Contact angle at the zero crossing of a wetting-balance curve

A wetting balance records the vertical force on a coupon dipped in molten solder. This guide finds the contact angle at the moment the recorded force is zero. It first solves a two-dimensional model completely, then compares that solution with the statement for a coupon of finite width. At each "Predict" line, cover the text below it and commit to an answer before you read on.

1. The system and its conventions

A copper coupon 10 mm wide and 0.3 mm thick hangs vertically in molten SAC305. Its lower face is 3 mm below the flat level of the bath. The coupon is modelled as a rigid, insoluble prism, and the solder as a liquid with an assumed density ρ = 7400 kg/m³ and an assumed surface tension γ = 0.5 N/m. The angles and forces below are therefore those of the model. The gravitational acceleration is g = 9.81 m/s².

Conventions:

• The height z is measured upward from the flat bath level, far from the coupon.
• The immersion depth d is the distance from this flat level down to the lower face.
• The contact angle θ is measured through the liquid, between the wall and the liquid surface.
• The force F is the downward pull on the balance after the coupon's weight in the gas has been subtracted. A positive F means that the liquid pulls the coupon down.
• Pressures are counted from the gas pressure, and the density of the gas is set to zero.

Further premises: the bath is wide enough for its surface to become flat, the contact line lies on the vertical side walls, and θ has the same value all along it. The liquid is treated as being at rest at each instant, so time enters through the value of θ alone.

2. The smallest model: a strip with two menisci

Let the coupon be infinitely wide but keep its thickness t. Nothing then changes along the width, and the liquid surface on each side is a curve in a vertical plane. All forces can be stated per unit width.

Predict: which two contributions make up F, and what sign does each have?

The lower face is at depth d, where the liquid is at rest and the pressure is ρgd. This pressure pushes upward with the force ρgtd per unit width, which contributes −ρgtd to F. The side walls are vertical, so the pressure on them has no vertical component. What remains is the pull of the two menisci.

To find that pull, consider the liquid on one side of the strip, down to a reference depth D below the lower face and out to a large distance L. Let S be the area between the meniscus and the flat level, counted negative where the surface is depressed. The weight of this liquid is ρg(DL + S) per unit width. The pressure at depth D supports ρgDL of it. At the far end the surface is horizontal and has no vertical pull. The wall must therefore supply the remaining upward force ρgS, and by reaction the liquid pulls the wall down with ρgS.

With two sides, the force per unit width is

f = 2ρgS − ρgtd.

The task is now to find S as a function of θ.

3. Solving the meniscus in closed form

Let s be the arc length along the surface, starting at the wall, and let φ be the angle by which the surface slopes downward as one moves away from the wall. Then

dx/ds = cos φ,  dz/ds = −sin φ.

At the wall the slope angle is φ₀ = π/2 − θ. Far away φ and z both go to zero.

Just under the surface the liquid pressure is −ρgz. The Young–Laplace law equates the pressure step ρgz to γ times the curvature, which is −dφ/ds in these variables. With the capillary length ℓ = √(γ/(ρg)) this reads

z = −ℓ² dφ/ds.

Predict: can you obtain S from this equation without knowing the shape of the surface?

Insert it in the area integral:

S = ∫ z dx = −ℓ² ∫ cos φ (dφ/ds) ds = ℓ² sin φ₀ = ℓ² cos θ.

The integral runs from φ₀ at the wall to zero far away, which gives the positive sign of ℓ² sin φ₀. Since ρgℓ² = γ, each meniscus pulls with ρgS = γ cos θ per unit width. The familiar surface-tension term is thus the weight of the liquid that the wall has lifted.

The shape itself also has a closed form. Multiply z = −ℓ² dφ/ds by dz/ds = −sin φ:

d(z²/2)/ds = ℓ² sin φ dφ/ds.

Integrating, with z = 0 at φ = 0, gives z²/2 = ℓ²(1 − cos φ). Because 1 − cos φ = 2 sin²(φ/2), and because a surface that slopes down toward the flat level lies above it,

z = 2ℓ sin(φ/2).

Combining this with z = −ℓ² dφ/ds gives dφ/ds = −(2/ℓ) sin(φ/2), whose solution is

tan(φ/4) = tan(φ₀/4) exp(−s/ℓ).

The horizontal coordinate follows from dx/ds = cos φ = 1 − 2 sin²(φ/2):

x = s − 2ℓ [cos(φ/2) − cos(φ₀/2)].

These expressions give every point of the meniscus. At the wall, the contact line is at the height

h = 2ℓ sin(π/4 − θ/2).

For the model liquid ℓ = 2.62 mm.

4. The zero crossing of the strip

The force per unit width is now

f = 2γ cos θ − ρgtd.

Predict: at f = 0, is θ smaller than, equal to or larger than a right angle?

Setting f = 0 gives

cos θ₀ = ρgtd/(2γ) = td/(2ℓ²).

The right-hand side is positive for d > 0, so θ₀ is smaller than a right angle. In terms of areas the condition is 2S = td: the two menisci have lifted as much liquid above the flat level as the strip displaces below it. A flat surface lifts nothing and cannot balance the buoyancy.

With the numbers of the model,

cos θ₀ = 0.0653,  θ₀ = 86.25°.

The contact line is then 0.172 mm above the flat level.

Predict: should the buoyancy term contain d, or the wetted length d + h?

It contains d. The buoyancy term came from the pressure on the lower face, and that pressure is set by the depth below the flat level. Using d + h would multiply the buoyancy by 1 + h/d, which is 1.057 here. The extra upward force ρgth would require a pressure ρg(d + h) on the lower face, where the pressure is ρgd.

5. Which line does the curve cross first?

Suppose the coupon starts unwetted, with θ larger than a right angle, and θ then falls steadily.

Predict: does the curve reach F = 0 before or after θ passes through a right angle?

The derivative df/dθ = −2γ sin θ is negative for 0 < θ < π, so the force rises as θ falls. At θ = π/2 the surface-tension term vanishes and

f = −ρgtd.

This is the buoyancy line, which lies below zero. The curve meets it first, at the right angle, and reaches zero later, at the smaller angle θ₀.

The premise that the contact line lies on the side walls limits the starting angle. It requires h > −d. For the present depth, which is smaller than √2 ℓ, the condition h = −d is met at

θ = π − arcsin[1 − d²/(2ℓ²)] = 160°.

The strip formula therefore applies here to contact angles below this value.

6. The general statement for a coupon of finite width

Now let the specimen be a vertical prism with cross-section A and perimeter P. The surface z(x, y) bends around the edges, and its full shape is harder to find.

Predict: does the force require that shape?

The argument of section 2 carries over with a volume in place of an area. If V is the volume lifted above the flat level outside the prism, the liquid pulls the side walls down with ρgV, and the pressure on the lower face pushes up with ρgAd.

For a surface that is a single-valued function of x and y, the Young–Laplace law is

div[∇z/√(1 + |∇z|²)] = z/ℓ².

Integrate it over the horizontal plane outside the prism. The right-hand side gives V/ℓ². By the divergence theorem, the left-hand side becomes a flux through the boundaries. At the wall the component of the bracket that points into the prism is cos θ, so the wall contributes P cos θ. The far boundary contributes nothing if the slope decays fast enough for its flux through a large circle to vanish. Hence

V = ℓ² P cos θ,

and the force is

F = Pγ cos θ − ρgAd.

The zero crossing lies at

cos θ₀ = ρgAd/(Pγ).

For d > 0 this is again an angle smaller than a right angle, and θ = π/2 again lies on the buoyancy line F = −ρgAd.

7. Comparing the model with the general statement

For the rectangular coupon of width w, A = wt and P = 2(w + t). The general statement becomes

cos θ₀ = [ρgtd/(2γ)] × w/(w + t).

Predict: does the finite coupon cross zero at a larger or a smaller angle than the strip?

The factor w/(w + t) is smaller than one, so the cosine is smaller and the angle larger. The two narrow sides add contact line without adding cross-section, and less wetting is needed to balance the buoyancy. As w grows without limit at fixed t, the factor tends to one and the strip result is recovered.

The numbers for the coupon are:

Buoyancy ρgAd: 0.653 mN
Largest surface-tension force Pγ: 10.3 mN
cos θ₀: 0.0634
θ₀: 86.36°

The strip gave 86.25°. The two results differ by 0.11°, and the factor w/(w + t) = 0.9709 accounts for the whole difference in the cosines.

The next list compares the force on the coupon with the force on a piece of the infinite strip of the same width w. Both have the same cross-section A.

θ = 120°: strip −5.65 mN, coupon −5.80 mN
θ = π/2: strip −0.653 mN, coupon −0.653 mN
θ = 86.36°: strip −0.0190 mN, coupon 0
θ = 86.25°: strip 0, coupon 0.0196 mN
θ = 60°: strip 4.35 mN, coupon 4.50 mN

The two forces differ by 2tγ cos θ, the pull on the two narrow sides. This difference vanishes at the right angle, so the model and the coupon share the same buoyancy line although they cross zero at different angles.

8. When is there a zero crossing?

Predict: what happens to θ₀ as the coupon is dipped deeper?

The cosine grows in proportion to d, so θ₀ falls. It reaches zero at the depth

d_max = Pγ/(ρgA) = 47.3 mm.

Below this depth the buoyancy exceeds the largest possible surface-tension force, and F is negative for every contact angle. In the opposite limit d → 0 the buoyancy vanishes and θ₀ tends to a right angle. At the given depth, reading the zero crossing as a right angle would overstate the contact angle by 3.64°.

Setting F = 0 in the general force equation gives the angle θ₀, plotted here against the immersion depth d for the coupon with w = 10 mm, t = 0.3 mm, ρ = 7400 kg/m³ and γ = 0.5 N/m. The curve starts at a right angle, falls almost linearly at first, and drops ever more steeply toward zero as d approaches d_max. The vertical line marks the given depth of 3 mm, where θ₀ is still close to a right angle.

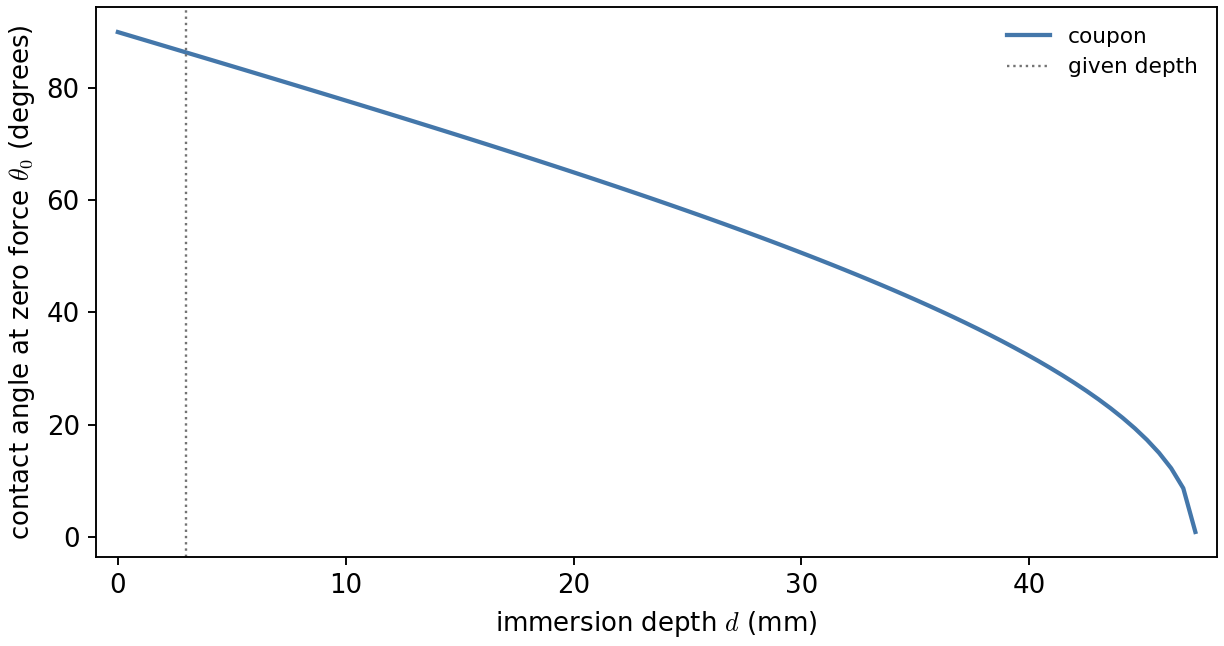

9. Check yourself

Problem A. The coupon is replaced by one twice as thick, with the same width and depth. Predict the direction in which θ₀ moves, then calculate it.

Answer. With 2t in place of t, the area doubles while the perimeter grows from 2(w + t) to 2(w + 2t). The ratio A/P increases, so cos θ₀ increases and θ₀ falls. The formula gives cos θ₀ = 0.123 and θ₀ = 82.9°.

Problem B. At a later time the balance for the original coupon reads F = +4 mN. Find the contact angle, and find the angle that results if the buoyancy is left out.

Answer. Solving the force equation for the angle gives

cos θ = (F + ρgAd)/(Pγ),

hence θ = 63.1°. Without the buoyancy term the same reading gives 67.1°. The omission makes the wetting look poorer, because part of the surface-tension pull is spent on balancing the buoyancy and does not appear in F.

Problem C. A round wire of radius R is dipped to depth d. Find the angle at its zero crossing.

Answer. Here A = πR² and P = 2πR, so A/P = R/2 and cos θ₀ = ρgRd/(2γ). The strip has A/P = t/2. A wire whose radius equals the strip's thickness therefore crosses zero at the same contact angle as the strip.